**Lecturer:** Set $\hbar$ and the mass to one. On the quadrant $x,y>0$ take $H=H_x+H_y$, where

$$H_x=-\tfrac12\partial_x^2+\tfrac12\omega^2x^2+\frac{a^2-1/4}{2x^2}$$

and $H_y$ is the same with $y$ and $b$. Let $\omega>0$ and $0<a,b<1$.

**Student:** Then both behaviours $x^{1/2\pm a}$ are square-integrable at $x=0$. You haven't defined the problem.

**Lecturer:** We choose one as the boundary condition: $x^{1/2+\alpha}$ times a series in $x^2$, with $\alpha=\pm a$. Likewise $\beta=\pm b$, which makes four Hamiltonians. The nodeless function $x^{1/2+\alpha}e^{-\omega x^2/2}$ is the ground state of $H_x$, with energy $\omega(1+\alpha)$. So $H_x$ is positive, and so is $H_y$.

**Student:** The problem separates. What is left for an algebra to do?

**Lecturer:** It connects the states within a level. Put $X=H_x/(2\omega)$, $Y=H_y/(2\omega)$, $h=X+Y$ and, with $L=-i(x\partial_y-y\partial_x)$,

$$M=L^2+(x^2+y^2)\left(\frac{a^2-1/4}{x^2}+\frac{b^2-1/4}{y^2}\right).$$

The mutually adjoint operators

$$J_\pm=\tfrac12\omega x^2-X\mp\tfrac12\left(x\partial_x+\tfrac12\right)$$

preserve the boundary condition and obey

$$[X,J_\pm]=\pm J_\pm,\qquad J_\pm J_\mp=\left(X\mp\tfrac12\right)^2-\tfrac14a^2 .$$

Call their counterparts in $y$ $K_\pm$. Then $B^\dagger=J_+K_-$ raises $X$ by one at fixed $h$, and substitution gives

$$M=D(X)-4(B+B^\dagger),\qquad D(X)=a^2+b^2-1+8X(h-X),$$

$$B^\dagger B=F(X),\qquad BB^\dagger=F(X+1),$$

$$F(X)=\left[\left(X-\tfrac12\right)^2-\tfrac14a^2\right]\left[\left(h-X+\tfrac12\right)^2-\tfrac14b^2\right].$$

Hence $M$, like $X$, commutes with $H$.

**Student:** But $F$ is quartic. How can these integrals close quadratically?

**Lecturer:** Define $C=[X,M]=4(B-B^\dagger)$ and write braces for the anticommutator. Then

$$[M,C]=8hM-8\{X,M\}+(16X-8h)D(X)+32\left[F(X+1)-F(X)\right].$$

The difference removes the quartic term, and the cubic and quadratic terms of the last two pieces cancel. With $[X,C]=-4(B+B^\dagger)$ we obtain the quadratic Hahn algebra, in which $h$ is central:

$$[X,C]=8X^2-8hX+M-(a^2+b^2-1),$$

$$[M,C]=8hM-8\{X,M\}+16X+8h(a^2-b^2-1).$$

**Student:** I want to see that on actual wavefunctions.

**Lecturer:** A single state has $C=0$, so the smallest noncommuting model has two. Let $g\propto x^{1/2+\alpha}y^{1/2+\beta}e^{-\omega(x^2+y^2)/2}$ be the normalized ground state. Normalizing $K_+g$ and $J_+g$ gives the orthonormal pair

$$e_0=\frac{\omega y^2-1-\beta}{\sqrt{1+\beta}}\,g,\qquad e_1=\frac{\omega x^2-1-\alpha}{\sqrt{1+\alpha}}\,g .$$

With $s=\alpha+\beta$, both have energy $E=\omega(4+s)$. Applying the differential operators yields

$$X=\frac12\begin{pmatrix}1+\alpha&0\\0&3+\alpha\end{pmatrix},$$

$$M=\left[(s+2)^2+1\right]\mathbb 1+\begin{pmatrix}2(\alpha-\beta)&-4\rho\\-4\rho&-2(\alpha-\beta)\end{pmatrix},$$

where $\rho=\sqrt{(1+\alpha)(1+\beta)}$, so that $Be_1=\rho e_0$. These matrices satisfy both Hahn relations with $h=2+s/2$. Because $(\alpha-\beta)^2+4\rho^2=(s+2)^2$, the eigenvalues of $M$ are $(s+1)^2$ and $(s+3)^2$.

For $a$ = 0.6 and $b$ = 0.8 the four branches give:

| Signs of $\alpha,\beta$ | $E/\omega$ | $\rho^2$ | $(s+1)^2$ | $(s+3)^2$ |
|---|---|---|---|---|
| $+,+$ | 5.4 | 2.88 | 5.76 | 19.36 |
| $+,-$ | 3.8 | 0.32 | 0.64 | 7.84 |
| $-,+$ | 4.2 | 0.72 | 1.44 | 10.24 |
| $-,-$ | 2.6 | 0.08 | 0.16 | 2.56 |

**Student:** You took that energy from the wavefunctions. Can $F$ deliver it?

**Lecturer:** Yes, for every level. Since $0<X<h$, the ladder made by $B$ and $B^\dagger$ is finite, say $X=u,u+1,\dots,u+N$. The operator $B$ annihilates its bottom and $B^\dagger$ its top, so

$$F(u)=F(u+N+1)=0 .$$

The zeros of $F$ form two pairs, $(1\pm a)/2$ and $h+(1\pm b)/2$.

**Student:** With four zeros, you could pick whichever suit you.

**Lecturer:** The members of a pair differ by less than one, so our two zeros come from different pairs. Taking $u$ from the second would give $h\le(a+b)/2-N-1<0$, contradicting positivity. The bottom therefore has $X=(1\pm a)/2$, and the top has $Y=(1\pm b)/2$. The decaying solutions for these values are $x^{1/2\pm a}e^{-\omega x^2/2}$ and its counterpart in $y$, so the boundary conditions fix the signs:

$$u=\frac{1+\alpha}{2},\qquad u+N+1=h+\frac{1-\beta}{2}.$$

The energy $E=2\omega h$ and the structure function $\Phi(n)=F(u+n)$ follow:

$$\boxed{E=\omega(2N+2+\alpha+\beta)},$$

$$\boxed{\Phi(n)=n(n+\alpha)(N+1-n)(N+1-n+\beta)}.$$

**Student:** That isn't positive between $0$ and $N+1$. With $N=1$ and the signs $-,+$ from your table, I get $\Phi(1/2)$ = −0.1725.

**Lecturer:** The squared norms are the values at integers: $\Phi(n)=\|Be_n\|^2$ for the normalized ladder state $e_n$ with $X=u+n$. For $n=1,\dots,N$ all four factors are positive, because $\alpha,\beta>-1$, so the ladder is unbroken. Its bottom state, proportional to $K_+^Ng$, exists for every $N=0,1,2,\dots$ and is unique because one-dimensional levels are nondegenerate. The level thus has dimension $N+1$.

For $N=1$ the general formulas give $E=\omega(4+s)$, $\Phi(0)=\Phi(2)=0$ and $\Phi(1)=\rho^2$, which is the two-state model.

Where does $\Phi$ turn negative, and does that ever reach a state? The plot follows $\Phi(n)$ on all four branches for $N=1$, $a$ = 0.6 and $b$ = 0.8, with $n$ treated as continuous. Choosing $\alpha=-a$ makes it negative for $0<n<a$, and $\beta=-b$ does so for $2-b<n<2$, but both intervals miss the integers: every curve vanishes at $n=0$ and $n=2$ and takes the positive value $\rho^2$ of the table at $n=1$.

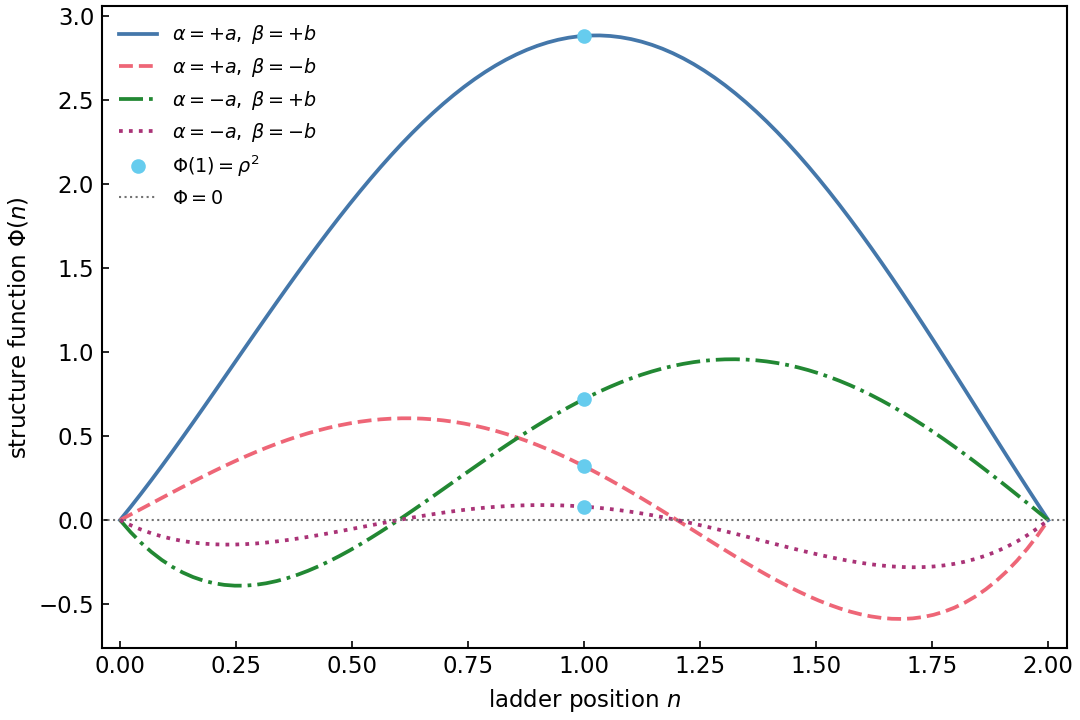

**Student:** Then why not keep the minus branch for $a>1$?

**Lecturer:** With $\alpha=-a$ and $\beta>-1$, the two-state model would have $\Phi(1)=(1-a)(1+\beta)<0$, which no squared norm can equal. Correspondingly, $x^{1/2-a}$ is then not square-integrable at zero. For $0<a,b<1$ all four branches pass both tests, and each has levels spaced by $2\omega$ with dimensions $1,2,3,\dots$